Release of a square oxide post with weak HF depletion

Problem. A square SiO₂ post of side 2a stands on a flat floor, centred under a circular silicon plate of radius b. It is etched from the side in cycles, each an exposure to HF vapour for a time τ followed by a purge. (a) Derive the inscribed-circle criterion and show where it assumes a uniform etch per cycle. (b) Drop this assumption by allowing for HF depletion under the plate. (c) Find the depletion at the middle of a face. (d) Find the first correction to the number of cycles, and compare it with that for a round post. (e) Evaluate it.

Solution

(a) The criterion and its assumption

Let δ be the distance from a point of the cross-section to the initial boundary. The largest value of δ is R_in, the radius of the largest inscribed circle. Assume that each cycle removes all solid within a distance d of the current boundary, with the same d at every point and in every cycle.

The first cycle leaves the points with δ > d. Such a point lies at distance δ − d from the new boundary: its shortest segment to the old boundary meets the new one after that length, and any nearer point of the new boundary would, by the triangle inequality, put the old boundary closer than δ. Repeating the step, N cycles leave the points with δ > Nd. This set is empty when Nd ≥ R_in, so release takes

N = ⌈R_in/d⌉ cycles,  (1)

where ⌈ ⌉ means rounding up to a whole number. Area and perimeter do not appear. The square has R_in = a and remains a square, of half-width s = a − Nd.

The uniformity of d enters in the step from δ to δ − d, which subtracts one length everywhere and at every stage. If the HF concentration at the wall depends on the size and shape of the post, that step fails.

(b) The etch with depletion

Take a model with these premises. The reaction SiO₂ + 4 HF → SiF₄ + 2 H₂O consumes HF at the rate kn per unit wall area, where n is the local HF number density and k a rate constant. The products do not affect the rate. Plate and floor are fixed and neither react with HF nor adsorb it. The density n is uniform across the gap, spreads along it with a diffusion coefficient D, and equals n₀ at the rim r = b during an exposure. The profile is quasi-steady, which requires b²/D ≪ τ.

With n_ox formula units per volume of oxide, the wall recedes at the speed kn/(4n_ox). From here on, d denotes the etch per cycle at the full density:

d = k n₀ τ/(4 n_ox).  (2)

Define the deficit u = 1 − n/n₀, so that the local etch per cycle is d(1 − u). Let ν be the normal pointing from the post into the gas. At the wall, diffusive supply equals consumption, D ∂n/∂ν = kn; the gap height multiplies both sides and cancels. Hence

∇²u = 0 in the gap,  u = 0 at r = b,  −∂u/∂ν = (k/D)(1 − u) at the wall.  (3)

The dimensionless parameter is the Damköhler number ε = ka/D, and ε → 0 restores (1). For u ≪ 1 the deficit is of first order in ε. Replacing 1 − u by 1 in the wall condition then changes u at second order, and so does the first-order distortion of the faces. It is therefore sufficient to solve (3) for a uniform flux on a perfect square of half-width s.

(c) Deficit at the middle of a face

Let z be the complex position measured from the centre of the post, and w = ρ exp(iθ). The Schwarz–Christoffel map of the region ρ > 1 onto the outside of the square is

dz/dw = c (1 + w⁻⁴)^(1/2),  z = c (w − w⁻³/6 + …).

The middle of one face is at θ = 0 and the adjacent corner at θ = π/4. On the wall the arc length is c g(θ) dθ, with g = (2|cos 2θ|)^(1/2). Half a face has length s, so with Euler's beta function B

s = c ∫ g dθ (from 0 to π/4) = c B(1/2, 3/4)/(2√2).

This gives c = γs, where γ = Γ(1/4)²/(2π^(3/2)) = 1.180.

The map preserves Laplace's equation and turns the wall condition into −∂u/∂ρ = (kc/D) g(θ) at ρ = 1. Expand g = g₀ + Σ g_m cos 4mθ, with m = 1, 2, …. The perimeter is 2πc g₀ = 8s, so c g₀ = 4s/π. Matching term by term,

u = (kc/D) [g₀ ln(b/(cρ)) + Σ g_m ρ^(−4m) cos(4mθ)/(4m)].  (4)

On the rim, the series for z gives ρ = b/c up to relative terms of order (c/b)⁴, and the sum in (4) is of the same order. Take (γa/b)⁴ ≪ 1 and drop these terms; (4) then meets the rim condition.

At ρ = 1, θ = 0, write the sum in (4) as σg₀. With all integrals over θ running from 0 to π/4, g₀ = (4/π) ∫ g dθ and g_m = (8/π) ∫ g cos 4mθ dθ. The identity Σ cos(4mθ)/m = −ln(2 sin 2θ) gives

σ = −(1/2) ∫ g ln(2 sin 2θ) dθ / ∫ g dθ.

The integral ∫ g (sin 2θ)^(2μ−1) dθ is proportional to B(μ, 3/4). Its logarithmic derivative at μ = 1/2 shows that the g-weighted mean of ln sin 2θ is [ψ(1/2) − ψ(5/4)]/2, where ψ is the digamma function. Since ψ(1/2) − ψ(5/4) = ln 2 + π/2 − 4,

σ = 1 − π/8 − (3/4) ln 2 = 0.0874.

The deficit at the middle of a face is therefore

u_f(s) = (4ks/(πD)) [ln(b/(γs)) + σ].  (5)

(d) First correction to the cycle count

Without depletion, the time at which the front reaches a point forms a pyramid over the cross-section, with its apex at the centre. A small perturbation with the symmetry of the square leaves the apex there, so the centre is removed last. By mirror symmetry the middle of each face moves straight towards the centre, by d(1 − u_f) per cycle.

Let N* be the total exposure needed, in units of τ, so that release takes ⌈N*⌉ cycles. To first order 1/(1 − u_f) = 1 + u_f, and

N* = (1/d) ∫ (1 + u_f) ds (from 0 to a).

Over this range ∫ s ln(b/(γs)) ds = (a²/2)[ln(b/(γa)) + 1/2]. Inserting (5),

N* = (a/d) [1 + (2/π) ε Λ],  Λ = ln(b/(γa)) + 1/2 + σ.  (6)

In terms of the initial area A = 4a², and with (2), the excess ΔN = N* − a/d is

ΔN = kAΛ/(2πDd) = 2 n_ox AΛ/(π D n₀ τ).  (7)

The correction is positive and brings in the area, which (1) does not contain. At fixed n₀τ it is independent of k.

For a round post of current radius s, the solution of (3) is u = C ln(b/r), with C/s = (k/D)(1 − u) at the wall. There 1/(1 − u) = 1 + (ks/D) ln(b/s), and integration from 0 to a gives

N* = (a/d) [1 + (ε/2)(ln(b/a) + 1/2)].  (8)

Its excess has the form (7) with A = πa² and Λ = ln(b/a) + 1/2. Two posts with the same inscribed circle thus need different exposures at first order in ε.

(e) Size of the correction

Take a = 20 μm, b = 200 μm and τ = 1 s, with HF as an ideal gas at a pressure p = 500 Pa and a temperature T = 300 K. The assumed model parameters are d = 20 nm, n_ox = 2 × 10²² cm⁻³ and D = 0.2 cm²/s; the results below belong to this model.

The rim density is n₀ = p/(k_B T) = 1.21 × 10¹⁷ cm⁻³, with k_B the Boltzmann constant. Equation (2) gives k = 1.33 cm/s, so ε = 0.0133. The three quantities required to be small are b²/(Dτ) = 0.0020, (γa/b)⁴ = 1.9 × 10⁻⁴ and the initial deficit u_f(a) = 0.038.

The criterion (1) gives 1000 cycles. With Λ = 2.72, equation (6) gives N* ≈ 1023, an excess of ΔN = 23 cycles, or 2.3 %. By (8), the round post with the same inscribed circle has the smaller excess of 19 cycles.

The plot below shows the first-order excess ΔN of both posts against the inscribed radius a, with b = 200 μm, d = 20 nm and the other parameters held at the values above. Criterion (1) corresponds to ΔN = 0 for either shape. With depletion the excess grows somewhat more slowly than a², because Λ falls as the wall comes closer to the rim, and the square post needs the longer exposure throughout.

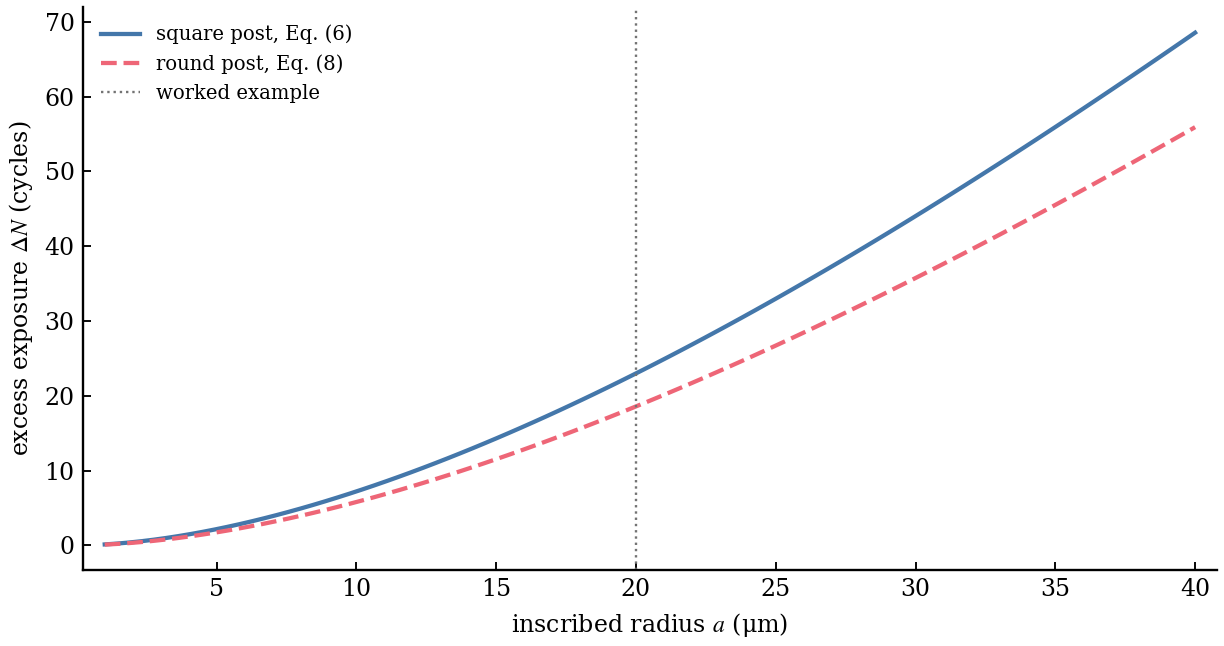

If the etch is stopped after the 1000 cycles of (1), each face is, to first order, still a distance dΔN from the centre. The plate then remains attached by a post about 0.92 μm wide.